**Howl–Mann equation.** A sealed cavity of volume $V$ is held for a time $t_1$ in tracer gas of absolute partial pressure $P_E$, then for a time $t_2$ in tracer-free surroundings. When it is next placed in vacuum, the tracer leaves at the initial rate

$$R=\frac{P_E}{P_0}\,Lg\left(1-e^{-t_1/\tau}\right)e^{-t_2/\tau},\qquad \tau=\frac{VP_0}{Lg},\qquad g=\sqrt{\frac{M_\text{air}}{M_\text{tracer}}}.$$

$L$ is the standard air leak rate: the throughput (pressure × volume per time) of air from $P_0$ into vacuum. Air counts as one gas of mean molecular mass $M_\text{air}$.

**Premises.** The flow through the leak is free-molecular, the temperature is constant and equal to that at which $L$ is defined, the cavity holds no tracer at the start, and no tracer is sorbed.

**Proof.** Molecular conductance is proportional to the mean thermal speed, hence to $M^{-1/2}$. Air has the conductance $L/P_0$, so the tracer has $C=gL/P_0=V/\tau$. Its partial pressure $p$ in the cavity obeys

$$V\frac{dp}{dt}=C\,(p_\text{out}-p).$$

With $p_\text{out}=P_E$ and $p(0)=0$, the exposure gives $p=P_E(1-e^{-t_1/\tau})$. With $p_\text{out}=0$, the wait multiplies this by $e^{-t_2/\tau}$. In vacuum $R=Cp$, which is the stated equation. ∎

## Question of response

A silicon MEMS resonator cavity of 0.001 cm³ has an assumed standard air leak of 10⁻⁹ Pa m³/s at $P_0$ = 101325 Pa. It is tested with helium at $P_E$ = 5 × 10⁵ Pa, $t_1$ = 7200 s and $t_2$ = 3600 s. The masses are 28.96 amu for air and 4.0026 amu for helium. How does $R$ respond if one quantity alone is changed?

- (a) $t_1$ is doubled.
- (b) $t_2$ is doubled.
- (c) $V$ is doubled.
- (d) $L$ is multiplied by $n$ = 100.

**Reasoning.** Here $\tau$ = 3.77 × 10⁴ s. Write $x_1=t_1/\tau$ = 0.191 and $x_2=t_2/\tau$ = 0.0956.

- (a) *Up, but less than twofold.* The inflow weakens as the cavity fills.
- (b) *Down.* More tracer escapes before the measurement.
- (c) *Down.* Slower filling multiplies the pressure reached by 0.524. Slower loss can raise the retained fraction by at most $e^{x_2}$ = 1.10, since that fraction cannot exceed 1.
- (d) *Down.* The conductance gains a factor $n$, and the filling gains at most $1/(1-e^{-x_1})$. The retained fraction changes by $e^{-(n-1)x_2}$. The product is at most 0.0447.

**Calculation.** The unchanged test gives $R_0$ = 2.10 × 10⁻⁹ Pa m³/s.

| Change | $R/R_0$ | Value | $R$ in Pa m³/s |
|---|---|---|---|
| (a) | $1+e^{-x_1}$ | 1.83 | 3.83 × 10⁻⁹ |
| (b) | $e^{-x_2}$ | 0.909 | 1.91 × 10⁻⁹ |
| (c) | $e^{x_2/2}/(1+e^{-x_1/2})$ | 0.550 | 1.15 × 10⁻⁹ |
| (d) | $n\,\dfrac{1-e^{-nx_1}}{1-e^{-x_1}}\,e^{-(n-1)x_2}$ | 0.0447 | 9.39 × 10⁻¹¹ |

The sign in (d) depends on the size of the change, because

$$\frac{d\ln R}{d\ln L}=1+\frac{x_1}{e^{x_1}-1}-x_2 .$$

Both $x_1$ and $x_2$ are proportional to $L$, so for $t_1,t_2>0$ this slope falls steadily from 2 and vanishes once. In this model the maximum of $R$ lies at $L$ = 1.29 × 10⁻⁸ Pa m³/s, which is 12.9 times the assumed leak. Since $R$ tends to zero for both $L\to0$ and $L\to\infty$, every positive reading below the maximum fits two leak rates, one on each side of it.

The initial helium rate $R$ is plotted against $L$ on logarithmic axes, with $V$ = 0.001 cm³, $P_E$ = 5 × 10⁵ Pa, $t_1$ = 7200 s and $t_2$ = 3600 s held fixed. The two marked points, the unchanged test and change (d), lie on opposite sides of the maximum. The horizontal line at $R_0$ meets the curve twice, so this reading alone does not tell the smaller leak from the larger one.

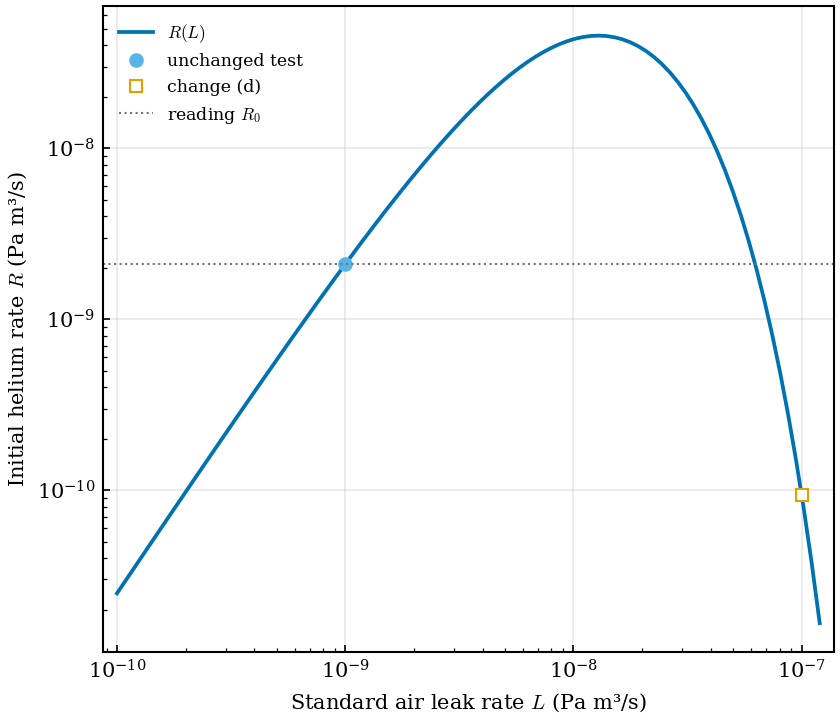

